COUPLING STRENGTH AND EFFECTIVE MASS FROM TWO MODE BROADENINGS IN A SQUARE InGaAs WIRE

PROBLEM

A model InGaAs wire has a square cross-section of side W = 10 nm and area A = W². It has hard walls, one valley and a parabolic, isotropic mass m. Electrons scatter elastically from local phonons. In the first Born approximation, at fixed spin, the retarded self-energy is

Σ(r,r′) = D δ(r−r′) G(r,r),

where G is the Green's function without scattering and D has the unit energy² × volume. The broadening of mode (p,q) is Γ_pq = −2 Im Σ_pq,pq.

The following data, made for this exercise and rounded, represent the output of a transport calculation. Both broadenings belong to the same total energy, which lies ε = 300 meV above the bottom of subband (1,1). Modes (1,1), (1,2) and (2,1) propagate at this energy, and no others do.

Γ₁ = Γ_11 = 0.3461 meV
Γ₂ = Γ_21 = 0.3358 meV

The two errors are independent, each with standard deviation σ = 0.0005 meV. W and ε are taken as error-free.

Find (a) the form factors, (b) m and D, and (c) their uncertainties.

SOLUTION

(a) Form factors

The normalised modes are φ_pq = (2/W) sin(pπy/W) sin(qπz/W). Projecting Σ on mode m = (p,q) gives the weights

F_mn = ∫ |φ_m|² |φ_n|² dy dz.

This integral is a product of one factor for y and one for z. For the y factor, put θ = πy/W and use

4 sin²(pθ) sin²(p′θ) = 1 − cos 2pθ − cos 2p′θ + ½ cos 2(p−p′)θ + ½ cos 2(p+p′)θ.

Averaged over the width, this is 1 if p ≠ p′ and 3/2 if p = p′. The y factor is therefore 1/W or (3/2)/W, and the z factor follows in the same way. Hence

F = (9/4)/A if both quantum numbers agree,
F = (3/2)/A if just one agrees,
F = 1/A if neither agrees.

Any two of the three propagating modes differ in at least one direction, with quantum numbers 1 and 2. Their product is odd under reflection in that direction, while every |φ_n|² is even. The self-energy is therefore diagonal among these three modes.

(b) Inversion

For a propagating mode, the one-dimensional Green's function at coincident points is G_n = −i/(ħv_n), where v_n = √(2ε_n/m) and ε_n is the energy above the bottom of subband n. For a closed mode G_n is real and adds nothing to Γ. Thus

Γ_m = (2D/ħ) Σ_n F_mn/v_n, summed over propagating modes.

Modes (1,2) and (2,1) both lie Δ = (3/2)π²ħ²/(mW²) above (1,1). Define

a = 2D/(ħA v₁), with v₁ = √(2ε/m),
b = 2D/(ħA v₂), with v₂ = √(2(ε−Δ)/m).

Mode (1,1) shares one quantum number with each of the upper two modes. Modes (2,1) and (1,2) share none. Therefore

Γ₁ = (9/4)a + 3b
Γ₂ = (3/2)a + (13/4)b.

The determinant is 45/16, and the solution is

a = (52Γ₁ − 48Γ₂)/45 = 0.0418 meV
b = (12Γ₂ − 8Γ₁)/15 = 0.0841 meV.

The ratio r = a/b = 0.497 equals √((ε−Δ)/ε), so that

Δ = ε(1 − r²) = 226 meV
m = (3/2)π²ħ²/(W²Δ) = 0.0499 mₑ
D = ½ħA a √(2ε/m) = 1998 meV² nm³.

Consistency: every further mode has p² + q² ≥ 8 and so lies at least 2Δ above (1,1). The values found satisfy Δ < ε < 2Δ, as the stated set of propagating modes requires.

(c) Uncertainties

Since m ∝ 1/(1 − r²) and D ∝ a/√m, small changes obey

dm/m = s(da/a − db/b), with s = 2r²/(1 − r²),
dD/D = da/a − ½ dm/m.

Inserting da and db from part (b) gives dm/m = M₁dΓ₁ + M₂dΓ₂ and dD/D = D₁dΓ₁ + D₂dΓ₂, where

M₁ = s[52/(45a) + 8/(15b)] = 22.3 meV⁻¹
M₂ = −s[16/(15a) + 4/(5b)] = −23.0 meV⁻¹
D₁ = 52/(45a) − M₁/2 = 16.5 meV⁻¹
D₂ = −16/(15a) − M₂/2 = −14.1 meV⁻¹.

For independent errors, to first order,

σ_m/m = σ√(M₁² + M₂²) = 1.6 percent
σ_D/D = σ√(D₁² + D₂²) = 1.1 percent.

The correlation coefficient of the two inferred values is

(M₁D₁ + M₂D₂)/√((M₁² + M₂²)(D₁² + D₂²)) = 0.995.

It is positive: data errors that raise m tend to raise D as well.

The plot below shows the D that each given broadening alone would require as a function of m, with W = 10 nm and ε = 300 meV held fixed. The two curves cross at the inferred values of m and D. Both rise there and they meet at a small angle, so a slight shift of either curve moves the crossing far along their common direction and changes m and D together.

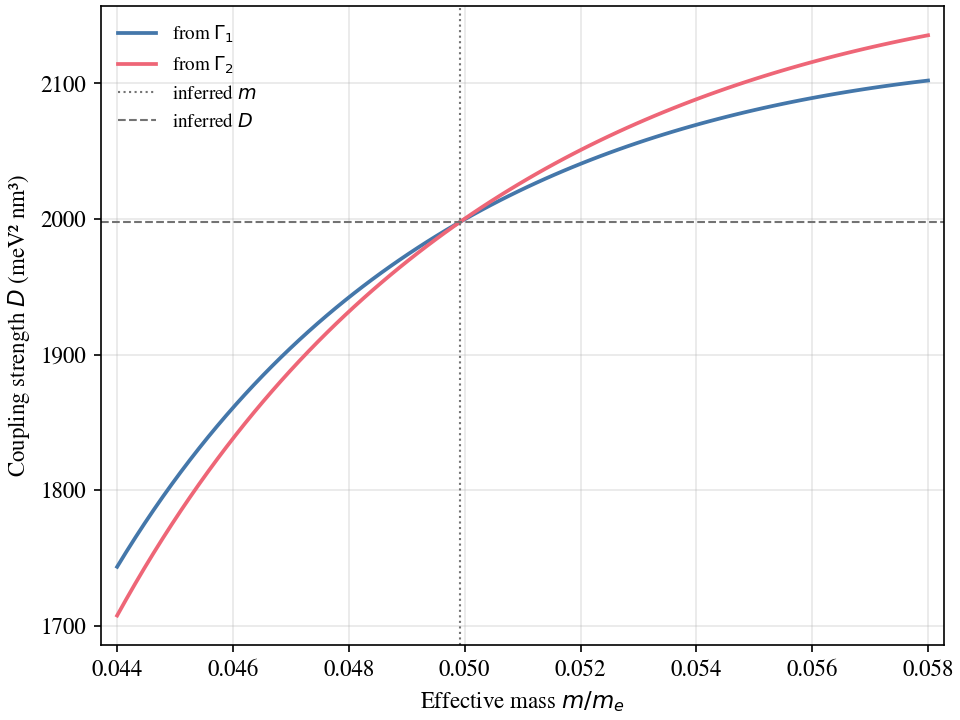

A common relative error g in both broadenings behaves differently. It multiplies a and b by the same factor 1 + g, so r and m stay unchanged and D changes by the fraction g.

RESULT FOR THE MODEL WIRE

m = (0.0499 ± 0.0008) mₑ
D = (1998 ± 22) meV² nm³